**Polarisation tail of the correlation potential**

**1. Result, conventions and premises**

For an N-electron system whose (N−1)-electron ion is spherical and orbitally non-degenerate, with static dipole polarisability α, the correlation potential of Kohn–Sham theory has the tail

v_c(r) → −α/(2r⁴), r → ∞. (1)

For two-electron ions of nuclear charge Z this becomes v_c(r) → −9/(4Z⁴r⁴).

Hartree atomic units are used up to the numerical illustration. Potentials are potential energies of an electron and vanish at infinity. The nucleus is a fixed point charge at the origin, and the Hamiltonian is non-relativistic and free of spin operators. The polarisability is defined by the energy E₀ − αF²/2 of the ion in a uniform field of strength F, to second order in F; it has the dimension of a volume.

The premises are:

(P1) The N-electron ground state Ψ is bound, real, normalised and of total orbital angular momentum L = 0. Its energy is E = E₀ − I, where E₀ is the ground-state energy of the ion and I > 0.

(P2) The ground level of the ion has L = 0, is isolated from the rest of the spectrum, and has no degeneracy except that of its spin components.

(P3) The conditional amplitude Φ and the logarithmic derivative of √n, both defined below, have asymptotic expansions in powers of 1/r that may be differentiated term by term. The coefficients of Φ decay exponentially in the ion coordinates, and the multipole series may be used term by term in the matrix elements. The overlap of Φ with the ionic ground state does not tend to zero.

(P4) At large r the density comes from one s-type Kohn–Sham orbital, up to relative corrections that decay exponentially, also after two differentiations. The exchange potential is −1/r up to terms that fall faster than r⁻⁴.

For two electrons in a singlet state, Section 6 proves P4.

**2. The equation for √n**

Let r be the position and σ the spin of electron 1. Let H' be the Hamiltonian of electrons 2 to N in the field of the nucleus, and let v(r) = −Z/r. The full Hamiltonian is

H = −½∇² + v(r) + H' + W, W = Σᵢ 1/|r − rᵢ|, (2)

where i runs from 2 to N and ∇ acts on r.

Write f(r) = √n(r), with n normalised to N, and factorise

Ψ = N^(−1/2) f(r) Φ(σ, 2, …, N; r). (3)

Brackets ⟨…⟩ denote integration over electrons 2 to N and summation over all spins, including σ, at fixed r. Since n(r) = N⟨Ψ|Ψ⟩ at fixed r, the amplitude satisfies

⟨Φ|Φ⟩ = 1 for every r. (4)

Insert (3) into HΨ = (E₀ − I)Ψ. The product rule gives

f(H' − E₀ + W)Φ − ½f∇²Φ − ∇f·∇Φ + Φ(−½∇² + v + I)f = 0. (5)

Differentiating (4) once gives ⟨Φ|∇Φ⟩ = 0, because Φ is real. Differentiating again gives ⟨Φ|∇²Φ⟩ = −⟨∇Φ|·|∇Φ⟩. Projection of (5) on Φ therefore yields

(−½∇² + v + u)f = −I f, (6)

u(r) = ⟨Φ|H' − E₀|Φ⟩ + ⟨Φ|W|Φ⟩ + ½⟨∇Φ|·|∇Φ⟩. (7)

The three parts of u are the excitation energy of the remaining electrons, their repulsion with the electron at r, and the kinetic energy due to the change of Φ with r.

Equation (6) also removes the last term of (5). Division by f leaves the equation for the conditional amplitude,

(H' − E₀ + W − u)Φ − ½∇²Φ − (f'/f)∂Φ/∂r = 0. (8)

Only the radial derivative appears beside f'/f, since L = 0 makes the density spherical.

**3. Collapse of Φ to the polarised ion**

For r outside the ion the multipole series reads

W = (N−1)/r + d/r² + q/r³ + …, (9)

d = Σᵢ r̂·rᵢ, q = Σᵢ rᵢ² P₂(cos γᵢ),

where r̂ = r/|r| and γᵢ is the angle between r and rᵢ. By P3,

Φ = Φ₀ + χ₁/r + χ₂/r² + χ₃/r³ + …, u = u₀ + u₁/r + u₂/r² + …. (10)

*Order r⁰.* Both derivative terms in (8) are at least of order r⁻², so (H' − E₀ − u₀)Φ₀ = 0. The limit Φ₀ is thus an eigenstate of the ion. Eigenstates of different energy are orthogonal, and by P3 the overlap with the ground state does not vanish. Hence Φ₀ belongs to the ground level and u₀ = 0.

The spin of the ion and the spin ½ of electron 1 couple to the fixed total spin of Ψ in one way. In this spin sector the ground level of H' is therefore a single function. By (4) and continuity, Φ₀ does not depend on r.

With u₀ = 0, equation (6) fixes the decay of f. Its radial form is

(f'/f)' + (f'/f)² + (2/r)(f'/f) = 2(I + v + u). (11)

As r → ∞ the right side tends to 2I. Since f decays, the negative root applies:

f'/f = −κ + O(1/r), κ = √(2I). (12)

*Order r⁻¹.* The derivative terms again start at a higher order, so

(H' − E₀)χ₁ + (N − 1 − u₁)Φ₀ = 0.

Projection on Φ₀ gives u₁ = N − 1. Then (H' − E₀)χ₁ = 0, so χ₁ is a multiple of Φ₀. The normalisation (4) at order 1/r requires ⟨Φ₀|χ₁⟩ = 0, and therefore χ₁ = 0.

*Order r⁻².* Since Φ₀ is constant in r and χ₁ = 0, no derivative term contributes:

(H' − E₀)χ₂ + (d − u₂)Φ₀ = 0.

The operator d is a component of a vector, so its mean value in a state with L = 0 vanishes. Projection on Φ₀ gives u₂ = 0, and

(H' − E₀)χ₂ = −dΦ₀, ⟨Φ₀|χ₂⟩ = 0. (13)

The second condition is (4) at order r⁻². Equation (13) is the first-order perturbation equation of the ion for the perturbation F d, with F divided out. The conditional amplitude is thus

Φ = Φ₀ + χ₂/r² + O(r⁻³), (14)

the ion polarised by a field of strength 1/r², which is the field of the electron at r.

*Order r⁻³.* By (12) the last term of (8) is κ∂Φ/∂r to leading order, which contributes −2κχ₂. The Laplacian of χ₂/r² is of order r⁻⁴. Hence

(H' − E₀)χ₃ = 2κχ₂ − qΦ₀. (15)

Here u₃ = 0, because q has zero mean in a state with L = 0 and ⟨Φ₀|χ₂⟩ = 0. The term 2κχ₂ is the correction to static response. The next section shows that it does not alter the r⁻⁴ tail.

**4. The tail of u**

Insert the expansion of Φ into (7), term by term.

*Excitation energy.* Since (H' − E₀)Φ₀ = 0, all terms with Φ₀ on either side vanish. What remains is

⟨Φ|H' − E₀|Φ⟩ = ⟨χ₂|H' − E₀|χ₂⟩/r⁴ + 2⟨χ₂|H' − E₀|χ₃⟩/r⁵ + O(r⁻⁶). (16)

*Repulsion.* The monopole part is (N−1)/r for every normalised Φ. The dipole part is

⟨Φ|d|Φ⟩/r² = 2⟨Φ₀|d|χ₂⟩/r⁴ + 2⟨Φ₀|d|χ₃⟩/r⁵ + O(r⁻⁶). (17)

The quadrupole part starts with ⟨Φ₀|q|Φ₀⟩/r³ = 0. Its next term is 2⟨Φ₀|q|χ₂⟩/r⁵. By (13), χ₂ has L = 1, whereas qΦ₀ has L = 2, so this term vanishes too. The higher multipoles have zero mean in Φ₀, and their cross terms with χ₂ are of order r⁻⁶ or smaller.

*Kinetic energy.* The radial derivative of χ₂/r² is of order r⁻³. Its angular gradient carries another factor 1/r and is of the same order. The square is of order r⁻⁶.

At order r⁻⁵ the sum of (16) and (17) is

2⟨χ₃|(H' − E₀)χ₂ + dΦ₀⟩ = 0

by (13). The correction χ₃, with its dependence on κ, therefore drops out at this order.

At order r⁻⁴, projection of (13) on χ₂ gives

⟨χ₂|H' − E₀|χ₂⟩ = −⟨Φ₀|d|χ₂⟩. (18)

The excitation energy thus cancels half of the dipole term, and the sum of the two is ⟨Φ₀|d|χ₂⟩/r⁴.

This matrix element is fixed by the polarisability. For the Hamiltonian H' + F d, the first-order state is Fχ₂ and the second-order energy is F²⟨Φ₀|d|χ₂⟩. Comparison with −αF²/2 gives

⟨Φ₀|d|χ₂⟩ = −α/2. (19)

Because the ion has L = 0, α does not depend on the direction r̂. Collecting terms,

u(r) = (N−1)/r − α/(2r⁴) + O(r⁻⁶). (20)

**5. Comparison with the Kohn–Sham equation**

The Kohn–Sham potential is v_s = v + v_H + v_x + v_c, where v_H is the Hartree potential. By P4, f is at large r a constant multiple of the highest occupied orbital, whose energy is ε. Up to exponentially small relative corrections,

(−½∇² + v + v_H + v_x + v_c)f = ε f. (21)

Both (6) and (21) hold for the same f. Subtraction and division by f give

v_H + v_x + v_c = u + ε + I. (22)

As r → ∞, the potentials and u vanish, so ε = −I. The constant disappears from (22).

For a spherical density, Gauss's law gives

v_H(r) = N/r − ∫_{r'>r} n(r') (1/r − 1/r') d³r'. (23)

The density decays exponentially by (12), and so does the integral. With v_x = −1/r from P4, equations (20) and (22) yield

v_c = (N−1)/r − N/r + 1/r − α/(2r⁴) = −α/(2r⁴)

to order r⁻⁴. This is (1). The Coulomb terms cancel, and the correlation potential carries the polarisation energy of the ion.

**6. Two-electron ions**

*Proof of P4.* For a singlet ground state with N = 2, both Kohn–Sham electrons occupy one orbital φ, and n = 2φ². Then f = √2 φ, and (21) holds at every r. The exchange energy is

E_x = −∫∫ φ(r)²φ(r')²/|r − r'| d³r d³r' = −¼∫∫ n(r)n(r')/|r − r'| d³r d³r'. (24)

Its functional derivative, with the additive constant fixed by the zero at infinity, is v_x = −v_H/2. By (23) this is −1/r up to an exponentially small term. Both parts of P4 follow, and the remainder of v_c after the r⁻⁴ term is O(r⁻⁶).

*Polarisability.* The ion has one electron, at distance s from the nucleus. Take r̂ as the polar axis, so that d = s cos θ. The spatial ground state and its energy are

φ₀ = √(Z³/π) e^(−Zs), E₀ = −Z²/2. (25)

Seek the solution of (13) as χ₂ = Gφ₀. Since φ₀ satisfies its own Schrödinger equation and ∇φ₀ = −Zφ₀ŝ, with ŝ the radial unit vector,

(H' − E₀)(Gφ₀) = φ₀(−½∇²G + Z ∂G/∂s). (26)

Set G = −(As + Bs²) cos θ. The function s cos θ is harmonic, and ∇²(s² cos θ) = 4 cos θ. Equation (13) becomes

−cos θ [−2B + Z(A + 2Bs)] = −s cos θ. (27)

The terms proportional to s give B = 1/(2Z). The constant terms give A = 2B/Z = 1/Z². Hence

χ₂ = −s cos θ [1/Z² + s/(2Z)] φ₀. (28)

This function is odd in cos θ and is therefore orthogonal to φ₀, as (13) demands.

The radial moments of φ₀² are ⟨sᵏ⟩ = (k+2)!/[2(2Z)ᵏ], so that ⟨s²⟩ = 3/Z² and ⟨s³⟩ = 15/(2Z³). The angular average of cos²θ is 1/3. Thus

⟨φ₀|d|χ₂⟩ = −(1/3)[⟨s²⟩/Z² + ⟨s³⟩/(2Z)] = −(1/3)[3/Z⁴ + 15/(4Z⁴)] = −9/(4Z⁴). (29)

Equation (19) then gives α = 9/(2Z⁴), and (1) becomes

v_c(r) → −9/(4Z⁴r⁴). (30)

The squared norm of χ₂ measures how far the ion is from its unperturbed state. With ⟨s⁴⟩ = 45/(2Z⁴),

⟨χ₂|χ₂⟩ = (1/3)[⟨s²⟩/Z⁴ + ⟨s³⟩/Z³ + ⟨s⁴⟩/(4Z²)] = 43/(8Z⁶). (31)

By (14), the excited weight in Φ is 43/(8Z⁶r⁴) to leading order. It vanishes as r → ∞, which is the collapse of the conditional amplitude in quantitative form.

**7. Numerical illustration: H⁻**

Take H⁻ as a bound singlet ground state, with Z = 1 and N = 2. The ion left behind in the sense of Section 1 is the neutral hydrogen atom. Its polarisability is α = 4.5 a₀³, where a₀ is the Bohr radius.

Choose the distance r = 0.6 nm, which is 11.3 a₀. The leading terms of the expansion have the following values there.

- Excitation energy of the hydrogen atom, +α/(2r⁴): 3.70 meV.
- Dipole part of the repulsion, −α/r⁴: −7.41 meV.
- Their sum, the correlation potential: v_c = −3.70 meV.
- Exchange potential, −1/r: v_x = −2.40 eV.
- Hartree potential, 2/r: v_H = 4.80 eV.
- Excited weight in the conditional amplitude: 3.25 × 10⁻⁴.

The nuclear potential −1/r, the Hartree potential 2/r and the exchange potential −1/r add up to zero at this order of the expansion. The Kohn–Sham potential of H⁻ therefore has the same leading tail as its correlation part,

v_s(r) → v_c(r) → −9/(4r⁴),

and the leading term at r = 0.6 nm is −3.70 meV.

The plot below shows how the correlation tail of H⁻ arises from the leading terms of the excitation energy and the dipole part of the repulsion, with α = 4.5 a₀³ held fixed. At every distance shown, the excitation energy cancels half of the dipole part, and the attractive remainder is v_c.

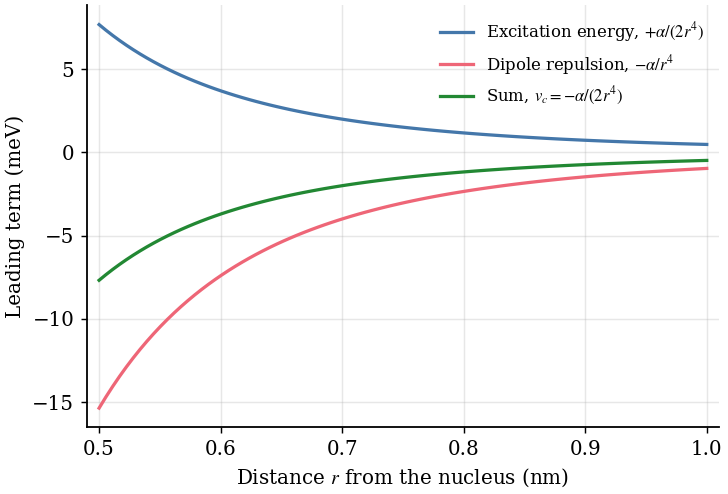

